# Polarisation gap of a zero-order EUV absorber

## Problem

A mask layer of thickness $d$ = 60 nm consists of nickel lines with volume fraction $f$ = 0.3, separated by vacuum ($\varepsilon_2=1$). Light of wavelength $\lambda$ = 13.5 nm arrives at normal incidence. Represent the nickel by an isotropic, non-magnetic model absorber of index $n_1=1-\delta+i\beta$, with assumed values $\delta$ = 0.05 and $\beta$ = 0.07. All results belong to this model.

Permittivities are relative, hence dimensionless, and fields vary as $e^{-i\omega t}$. Use the zero-order model: the limit of vanishing period-to-wavelength ratio, in which the field is uniform across each line and each space.

1. Derive the effective permittivities for electric fields along and across the lines.
2. Find their difference and its order in the contrast $\Delta=\varepsilon_1-\varepsilon_2$, where $\varepsilon_1=n_1^2$.
3. Evaluate the difference.
4. Find the single-pass transmittances and phase difference, omitting reflections at the layer's faces.

## Solution

### 1. Average the fields

**Predict:** which field is continuous at the sidewalls for each polarisation?

Along the lines, $E$ is tangential and therefore equal in both media. Averaging $D=\varepsilon_0\varepsilon E$ over a period gives

$$\varepsilon_\parallel=\frac{\langle D\rangle}{\varepsilon_0E}=f\varepsilon_1+(1-f)\varepsilon_2.$$

Across the lines, $D$ is normal to the walls and continuous. Averaging $E=D/(\varepsilon_0\varepsilon)$ gives

$$\varepsilon_\perp=\frac{D}{\varepsilon_0\langle E\rangle}=\left(\frac{f}{\varepsilon_1}+\frac{1-f}{\varepsilon_2}\right)^{-1}=\frac{\varepsilon_1\varepsilon_2}{f\varepsilon_2+(1-f)\varepsilon_1}.$$

### 2. Subtract

**Predict:** does a term linear in $\Delta$ survive?

Over the common denominator, the numerator of $\varepsilon_\parallel-\varepsilon_\perp$ is

$$f(1-f)(\varepsilon_1^2+\varepsilon_2^2)+\left[f^2+(1-f)^2-1\right]\varepsilon_1\varepsilon_2.$$

The square bracket equals $-2f(1-f)$, which completes a square:

$$\boxed{G\equiv\varepsilon_\parallel-\varepsilon_\perp=\frac{f(1-f)(\varepsilon_1-\varepsilon_2)^2}{f\varepsilon_2+(1-f)\varepsilon_1}}$$

With $\varepsilon_2=1$ and $|(1-f)\Delta|<1$, the geometric series gives

$$G=\frac{f(1-f)\Delta^2}{1+(1-f)\Delta}=f(1-f)\Delta^2\left[1-(1-f)\Delta+\dots\right].$$

Both permittivities equal $1+f\Delta$ to first order, so the gap begins at second order.

### 3. Insert the numbers

**Predict:** by what factor would halving $\Delta$ reduce $|G|$?

The contrast is $\Delta=n_1^2-1=-0.1024+0.1330\,i$, so

$$\varepsilon_\parallel=0.96928+0.03990\,i,$$

$$\varepsilon_\perp=0.97151+0.04584\,i,$$

$$G=-0.00223-0.00594\,i.$$

The modulus $|G|$ = 0.00634 is 0.126 times the common first-order shift $|f\Delta|$ = 0.0504. Halving $\Delta$ divides the leading term by 4 and the full $|G|$ by 4.14.

The contrast $|\Delta|$ is varied in the plot, with the complex phase of $\Delta$ and the fraction $f$ = 0.3 held fixed. On the logarithmic axes the common shift $|f\Delta|$ has slope 1, while the gap $|G|$ approaches its leading term $f(1-f)|\Delta|^2$, of slope 2, at weak contrast. For the model absorber, marked at $|\Delta|$ = 0.168, the full gap lies 7.2% above the leading term.

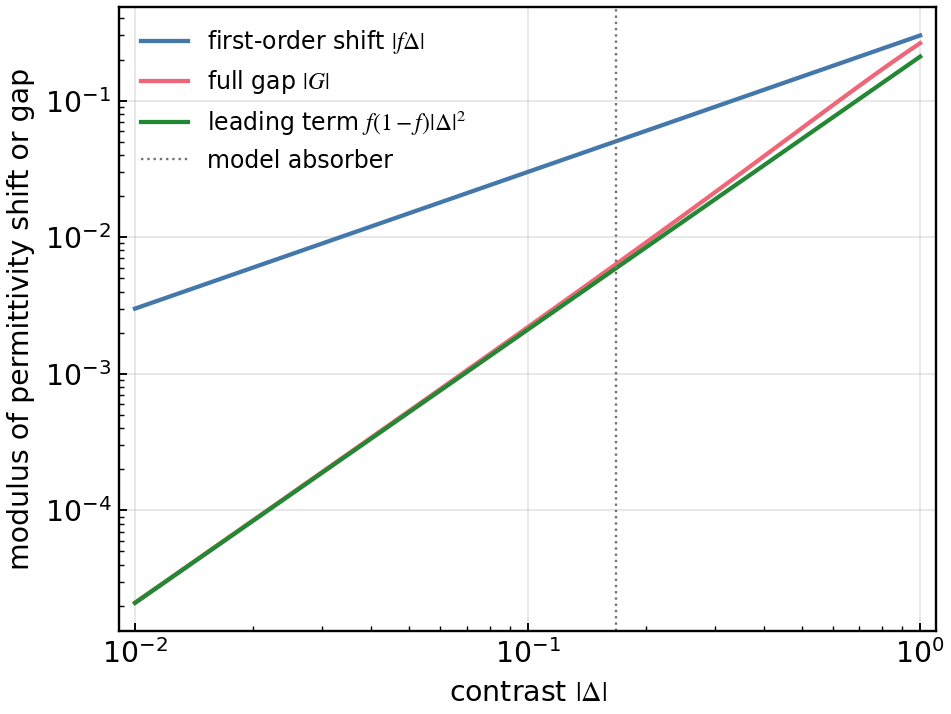

### 4. Propagate

**Predict:** from the sign of $\operatorname{Im}G$, which polarisation do you expect to lose more power?

Each polarisation lies along a principal axis and acquires the amplitude factor $e^{ik_0nd}$, where $n=\sqrt{\varepsilon}$ with $\operatorname{Im}n>0$. Here $k_0=2\pi/\lambda$ = 0.4654 nm⁻¹, so $k_0d$ = 27.93. The indices are

$$n_\parallel=0.98473+0.02026\,i,\qquad n_\perp=0.98592+0.02325\,i.$$

The transmittance $T=\exp(-2k_0d\operatorname{Im}n)$ is $T_\parallel$ = 0.323 along the lines and $T_\perp$ = 0.273 across them: the field across the lines is absorbed more strongly.

Since $n_\parallel-n_\perp=G/(n_\parallel+n_\perp)$, the phase difference is

$$\phi_\parallel-\phi_\perp=k_0d\operatorname{Re}\frac{G}{n_\parallel+n_\perp}=-0.0334\ \text{rad},$$

and the transmittance ratio is

$$\frac{T_\parallel}{T_\perp}=\exp\left(-2k_0d\operatorname{Im}\frac{G}{n_\parallel+n_\perp}\right)=1.18.$$

The phase difference and the logarithm of this ratio are thus second order in the contrast, and both grow in proportion to the thickness.